Question: How can an isolation cell turn itself off when its gate voltage is above its threshold?

In erased-area boosting, a NAND string that must not be programmed is left floating while its word lines are raised. The cell on the source side of the selected cell is meant to separate the erased part of the string from the part already written. Suppose the gate of this isolation cell is held at a small positive voltage Vg, and the cell is itself erased, with a negative threshold VT. Then Vg > VT, and I would call the cell on. At what channel potential does it stop conducting once the body effect is included? Is it enough for the boosted side to be high, or must both sides be?

Answer

The inequality Vg > VT says that the cell conducts when its channel is at the potential of the body. Raising the channel reduces the gate-to-channel voltage and also raises the threshold. For Vg > VT the cell is off once the channels on both sides of it have reached

Vc = [−g/2 + √((√ψ + g/2)² + Vg − VT)]² − ψ,

where g is the body factor and ψ is the surface potential at the onset of inversion. The derivation below finds the electron charge under one gate, the potential at which it vanishes, the current through the cell, and the way a floating string carries itself to that potential.

1. Premises and conventions

(a) The cell is a planar n-channel transistor on a p-type body with uniform acceptor density NA and permittivity εs. The body is held at 0 V, and all voltages are measured from it. The elementary charge is q > 0.

(b) The channel potential V is the quasi-Fermi potential of the electrons, with V ≥ 0. At each end of the cell it equals the potential of the adjacent channel. The surface potential φs is the band bending between the neutral body and the surface.

(c) The electrostatics is one-dimensional at each point along the channel (the gradual-channel approximation). The body is fully depleted down to a sharp edge and neutral below it, and the inversion electrons form a sheet at the surface.

(d) The threshold is sharp. Let ψ be the band bending at which the surface electron density equals NA when V = 0. Where an inversion sheet exists, φs = ψ + V. Where φs is lower than this, the sheet charge is taken as zero. "Off" means that the cell has no inversion sheet anywhere.

(e) The stored charge is a fixed, uniform sheet of density σ per unit area, negative for stored electrons. A tunnel layer of capacitance Ct per unit area separates it from the channel, and a blocking layer of capacitance Cb per unit area separates it from the gate.

(f) Current along the cell is carried by the inversion sheet, with a constant mobility μ.

2. The electron charge under the gate

Let Qn and Qd be the magnitudes per unit area of the electron charge and the depletion charge. For a depleted layer of depth d, Poisson's equation gives φs = qNA·d²/(2εs). Since Qd = qNA·d, eliminating d gives

Qd = √(2q·εs·NA·φs).

By Gauss's law, the displacement in the tunnel layer, directed towards the body, is Qn + Qd. In the blocking layer it is Qn + Qd − σ. Add the voltage drops across the two layers to the surface potential, and let VFB0 be the flat-band voltage without stored charge:

Vg = VFB0 + φs + (Qn + Qd)/Ct + (Qn + Qd − σ)/Cb.

Now define the series capacitance C, the flat-band voltage VFB of the charged cell, and the body factor g by

1/C = 1/Ct + 1/Cb,
VFB = VFB0 − σ/Cb,
g = √(2q·εs·NA)/C.

The voltage balance becomes

Vg = VFB + φs + g√φs + Qn/C.   (1)

Thus g contains the capacitance of the whole stack between word line and channel. The stored charge shifts VFB and leaves g unchanged, so erased and programmed cells share one body factor.

The zero-bias threshold is the gate voltage at which V = 0, φs = ψ and Qn = 0:

VT = VFB + ψ + g√ψ.   (2)

For an inverted channel at potential V, put φs = ψ + V in (1) and use (2) to eliminate VFB:

Qn = C·[Vg − VT − f(V)],   (3)

where

f(V) = V + g·[√(ψ + V) − √ψ].   (4)

The first term of f is the loss of gate-to-channel voltage. The second is the body effect, the extra gate voltage needed to support the wider depletion layer. By premise (d), equation (3) applies while its bracket is positive, and Qn = 0 otherwise.

3. The potential at which the charge vanishes

Write D = Vg − VT and take D > 0. From (4), f(0) = 0, f grows without bound, and its slope is

f′(V) = 1 + g/(2√(ψ + V)) > 0.

The equation f(V) = D therefore has a single positive root, which we call Vc. The sheet charge is positive for V < Vc and zero for V ≥ Vc.

To find the root, set u = √(ψ + Vc), so that Vc = u² − ψ. Then f(Vc) = D reads

u² + g·u = ψ + g√ψ + D.

Adding g²/4 completes a square on each side:

(u + g/2)² = (√ψ + g/2)² + D.

Since u is positive, so is u + g/2, and we must take the positive square root:

u = −g/2 + √((√ψ + g/2)² + D).

For D > 0 this gives u > √ψ, and hence a positive Vc. Squaring and subtracting ψ yields

Vc = [−g/2 + √((√ψ + g/2)² + Vg − VT)]² − ψ.   (5)

The same algebra solves f(V) = y for any y ≥ 0. We will need this inverse function again, so give it a name:

H(y) = [−g/2 + √((√ψ + g/2)² + y)]² − ψ.   (6)

In this notation Vc = H(D).

Equation (1) also shows what Vc means physically. With no electrons under the gate, (1) and (2) combine into f(φs − ψ) = D, so that φs = ψ + Vc. This is the band bending that the gate produces in an empty channel. Inversion at channel potential V requires the band bending ψ + V, and for V > Vc the gate cannot supply it.

4. Why both sides must be high

Let the cell have length L and width w. Let its two ends be at potentials Va ≤ Vb, with x running from the low end to the high end. Drift and diffusion together give a current proportional to the gradient of the quasi-Fermi potential, of magnitude

I = μ·w·Qn(V)·dV/dx.

In a steady state I is independent of x. Integrating over the length of the cell gives

I = (μw/L) ∫ Qn(V) dV, taken from Va to Vb.

For V < Vc, substituting D = f(Vc) in (3) gives

Qn/C = (Vc − V) + g·[√(ψ + Vc) − √(ψ + V)].

Define G(V) as the integral of Qn/C from V up to Vc. Integrating term by term,

G(V) = (Vc − V)²/2 + g·(Vc − V)·√(ψ + Vc) − (2g/3)·[(ψ + Vc)^(3/2) − (ψ + V)^(3/2)]

for V < Vc, while G(V) = 0 for V ≥ Vc. The current is then

I = (μwC/L)·[G(Va) − G(Vb)].   (7)

Below Vc the derivative of G is −Qn/C, so G is positive there and strictly decreasing. For Va < Vb there are three cases.

• Both ends are below Vc. The whole channel is inverted, and I > 0.

• The low end is below Vc and the high end is at or above it. The channel is pinched off at the high end, but I = (μwC/L)·G(Va) is still positive. This current is independent of Vb, so raising the high side further does not reduce it.

• Both ends are at or above Vc. Both terms in (7) vanish, and I = 0.

If Va = Vb, no current flows, and the conductance for a small voltage difference is μw·Qn(Va)/L. It too vanishes when Va reaches Vc. The cut-off condition is therefore

min(Va, Vb) ≥ Vc.   (8)

The lower side decides because it is the side that supplies the electrons.

5. Consequences of the formula

For g → 0, equation (5) reduces to Vc = Vg − VT. For g > 0 we have f(V) > V at positive V, so Vc < Vg − VT: the body effect turns the cell off at a lower channel potential.

As D falls to zero, so does Vc. For Vg ≤ VT the bracket in (3) is not positive at any V ≥ 0, and the cell is off without any boosting.

Differentiating f(Vc) = Vg − VT gives

∂Vc/∂Vg = −∂Vc/∂VT = 1/[1 + g/(2√(ψ + Vc))].   (9)

This lies between 0 and 1. Among the states the isolation cell can hold, the one with the lowest threshold has the highest Vc and is the last to turn off.

Finally, since f is increasing, (8) can be written as a limit on the gate voltage. If the lower of the two adjacent channels is at Va, the cell is off for Vg ≤ VT + f(Va).

6. How the floating string reaches cut-off

Take a string of n = nE + nP + 1 cells of equal area. The erased area, on the bit-line side, has nE cells including the selected one. Next comes the isolation cell, and beyond it the programmed area of nP cells. Add these premises:

(g) Initially the whole channel is at a precharge potential V0 < Vc. The isolation gate is at Vg, where it stays, and all other word lines are at V1. Both select transistors are then closed.

(h) The number of electrons in the inversion sheets is conserved. There is no generation, leakage or tunnelling, and the regions between the cells have zero capacitance.

(i) Every cell other than the isolation cell stays inverted. The word lines rise slowly enough for cells joined by a conducting path to share one potential.

Let a parameter s run from 0 to 1 during the ramp. The selected word line is at V1 + s·Δsel, and the n − 2 pass word lines are at V1 + s·Δpass. Here Δsel = Vpgm − V1 and Δpass = Vpass − V1, where Vpgm is the program voltage and Vpass the pass voltage, with Δsel > Δpass > 0.

By (3), conserving the total charge of a connected group of cells means that the rise of f(V) equals the mean rise of their gate voltages. The thresholds are constant and drop out of the difference.

At first the isolation cell conducts, and the group is the whole string. One gate rises by s·Δsel, n − 2 gates rise by s·Δpass, and one is fixed, so

f(V) = f(V0) + s·A, with A = [(n − 2)·Δpass + Δsel]/n.

Both sides of the isolation cell reach Vc together when f(V) = D, that is, at

s* = [D − f(V0)]/A.   (10)

Cut-off happens during the ramp provided s* < 1. The isolation gate has not moved: the rising channel has turned the cell off, which is why this is called self-cut-off.

From then on each area conserves its own charge. The mean gate swing is Δpass in the programmed area and

AE = Δpass + (Δsel − Δpass)/nE

in the erased area. Both areas start this stage at f = D, so their final potentials are

VP = H(D + (1 − s*)·Δpass),
VE = H(D + (1 − s*)·AE).   (11)

Both potentials rise throughout the second stage, so (8) remains satisfied and the cell stays off. Since AE > Δpass, the erased area ends higher than the programmed area.

Raising Vg at fixed V0 delays cut-off. From (10) and (11), the derivative of f(VE) with respect to Vg is 1 − AE/A. This is negative, because A = Δpass + (Δsel − 2Δpass)/n is smaller than AE. A higher isolation voltage therefore lowers the final potential of the erased area.

If the isolation word line is instead driven like a pass word line, and all cells stay inverted, the string remains one group and ends at

Vref = H(f(V0) + Δpass + (Δsel − Δpass)/n).   (12)

7. Numerical illustration

Take a model cell with these assumed parameters: NA = 3 × 10¹⁷ cm⁻³, a relative permittivity of 12 for the body, ψ = 0.9 V, and tunnel and blocking layers 6 nm and 10 nm thick, both of relative permittivity 4. Each layer's capacitance per unit area is its permittivity divided by its thickness. This gives C = 221 nF/cm² and g = 1.44 V^(1/2). The thresholds are assumed to be −2 V for erased cells and 2 V for programmed cells.

Hold the isolation gate at Vg = 1 V. A programmed isolation cell would be off from the start. An erased one has D = 3 V, and (5) gives

Vc = 1.94 V.

Without the body effect the cut-off potential would be 3 V. By (9), Vc changes by 0.700 V per volt of isolation gate voltage at this bias.

Let the precharge be V0 = 1 V, which is below Vc. If one side stayed at V0 while the other was raised above Vc, equation (7), with an assumed mobility of 100 cm²/(V·s) and an assumed ratio w/L = 1, would give a current of 1.42 × 10⁻⁵ A. One high side does not isolate.

Now let the string float, with nE = 4 and nP = 27, so that n = 32. Ramp it from V1 = 4 V to Vpass = 10 V and Vpgm = 20 V. Then f(V0) = 1.62 V, A = 6.12 V and AE = 8.50 V. Equation (10) gives s* = 0.225, so the isolation cell turns off when the pass word lines have reached 5.35 V.

The inversion required by premise (i) can be checked at s = 0, s* and 1, because every sheet charge is linear in s within each stage. The smallest value of Qn/C among the other cells at those points is 0.351 V, which is positive.

At the end of the ramp, (11) puts the programmed area of the model string at VP = 5.40 V and the erased area at VE = 6.92 V, both above Vc. Without isolation, (12) gives Vref = 5.62 V. Self-cut-off of the isolation cell thus raises the channel under the selected cell by 1.30 V.

The channel potential on each side of the isolation cell is plotted against the ramp parameter s for this string, with Vg = 1 V and V0 = 1 V. The two areas share one potential until it reaches Vc = 1.94 V at s* = 0.225, where the cell turns off and the erased area begins to rise faster than the programmed area. Without isolation, the whole string follows a single curve that stays close to that of the programmed area.

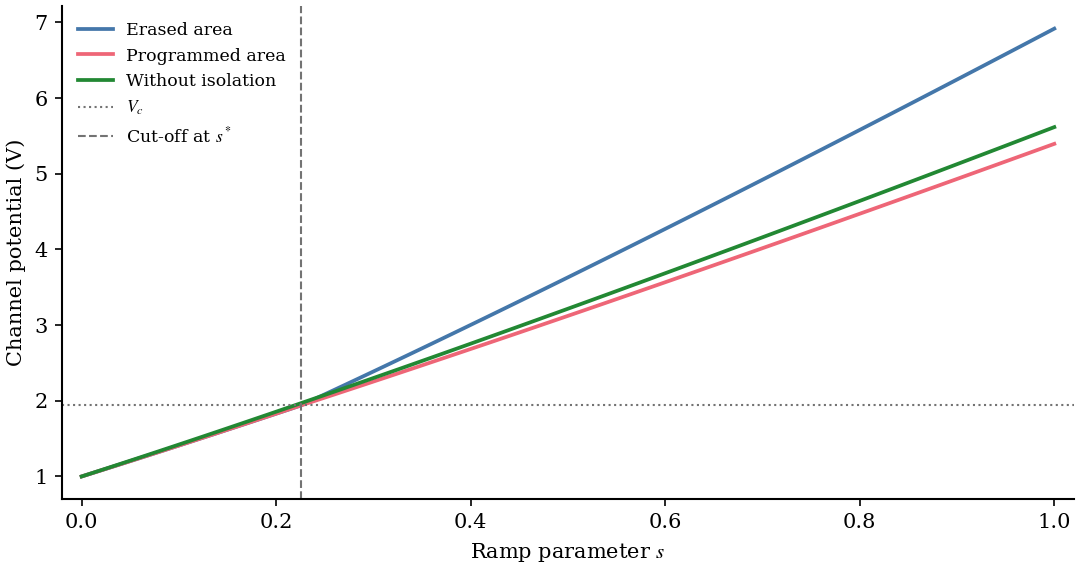

